Density and spin polarization of an electron gas from its ELI-D cells

The electron localizability indicator ELI-D, written Υ, is the population of one spin in a cell holding ω pairs of that spin, divided by ω^(3/8), in the limit ω → 0.

Problem. A uniform electron gas is modelled as a determinant of plane waves filling one Fermi sphere per spin. A calculation reports the edges of cubes holding ω = 1.00 × 10⁻⁸ same-spin pairs: a↑ = 0.423 Å and a↓ = 0.453 Å. These data are made for the exercise. The standard uncertainty is 0.001 Å for each edge and 2% for ω, which is common to both spins; the three errors are independent. Find the radius r_s = [3/(4π(ρ↑ + ρ↓))]^(1/3) and the polarization ζ = (ρ↑ − ρ↓)/(ρ↑ + ρ↓), where ρ↑ and ρ↓ are the spin densities.

Pairs in a cube. For a determinant with orthonormal orbitals φᵢ of one spin and density ρ = Σ|φᵢ|², the pair density, counting each pair once, is

ρ₂ = ½ Σ_{i<j} |φᵢ(r₁)φⱼ(r₂) − φⱼ(r₁)φᵢ(r₂)|².

To first order about the cube's centre, each difference equals s·(φᵢ∇φⱼ − φⱼ∇φᵢ), with s = r₂ − r₁. Averaging both positions over a cube of volume V = a³ gives a²/6 for each squared component of s and zero for mixed products. The pair number is therefore, to leading order,

P = gV^(8/3)/12, g = Σ_{i<j} |φᵢ∇φⱼ − φⱼ∇φᵢ|².

For vanishing current density, Lagrange's identity gives g = ρD, with D = Σ|∇φᵢ|² − |∇ρ|²/(4ρ). Setting P = ω where g > 0 yields the population ρV = Υω^(3/8), with

Υ = ρ(12/g)^(3/8).

A Fermi sphere of radius k = (6π²ρ)^(1/3) has D = D₀ = (3/5)k²ρ. With D₀ evaluated at the local density, in general

Υ = Υ₀(D/D₀)^(−3/8), Υ₀ = 20^(3/8)/(6π²)^(1/4) = 1.109.

The spin-resolved electron localization function, 1/[1 + (D/D₀)²] = 1/[1 + (Υ₀/Υ)^(16/3)], has a positive derivative with respect to Υ, so the two share critical points and basins.

Inversion. In the gas Υ = Υ₀ at every density, and each cube holds 0.00111 electrons of its spin. The density must come from the cell size:

ρ = Υ₀ω^(3/8)/a³, ζ = (a↓³ − a↑³)/(a↓³ + a↑³).

The data give ρ↑ = 1.46 × 10²² cm⁻³ and ρ↓ = 1.19 × 10²² cm⁻³.

Error propagation. Logarithmic differentiation gives δρ/ρ = (3/8)δω/ω − 3δa/a for each spin, hence

δr_s/r_s = −δω/(8ω) + ½(1 + ζ)δa↑/a↑ + ½(1 − ζ)δa↓/a↓,

δζ = (3/2)(1 − ζ²)(δa↓/a↓ − δa↑/a↑).

Adding the independent contributions in quadrature,

r_s = (3.928 ± 0.012) bohr, ζ = 0.102 ± 0.005.

The error in ω supplies 70% of the variance of r_s and cancels from ζ.

Finite cell size. For a Fermi sphere ρ₂ = ½ρ²[1 − f(ks)²], where s is now the pair distance, f(x) = 3(sin x − x cos x)/x³ and 1 − f² = x²/5 − 3x⁴/175 + …. The cube averages ⟨s²⟩ = a²/2 and ⟨s⁴⟩ = 11a⁴/30 give

P = (ρ²k²a⁸/20)(1 − ε + …), ε = (11/175)(ka)².

Here ka = 0.403 and ε = 0.0102. To first order the correction replaces ω by ω(1 + ε) in the inversion, lowering r_s by εr_s/8 = 0.005 bohr, less than its standard uncertainty.

How large can the cells be before this correction matters? The plot compares it with the standard uncertainty of r_s as ω varies, holding the spin densities fixed and keeping the uncertainties at 0.001 Å for each edge and 2% for ω. The uncertainty falls slowly as the cubes grow, whereas the first-order correction rises as ω^(1/4) and overtakes it near ω = 2 × 10⁻⁷, well above the reported 1.00 × 10⁻⁸.

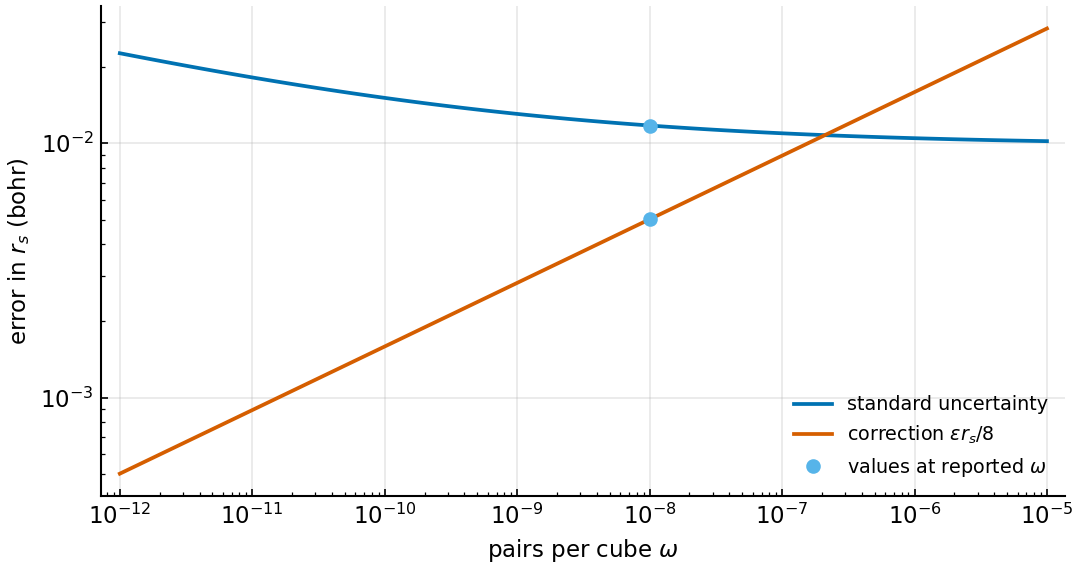

Because ρa³ = (ka)³/(6π²), the full P depends on ka alone, and it increases with a since ρ₂ ≥ 0. Equal pair numbers thus imply k↑a↑ = k↓a↓, so the formula for ζ needs no correction for cell size.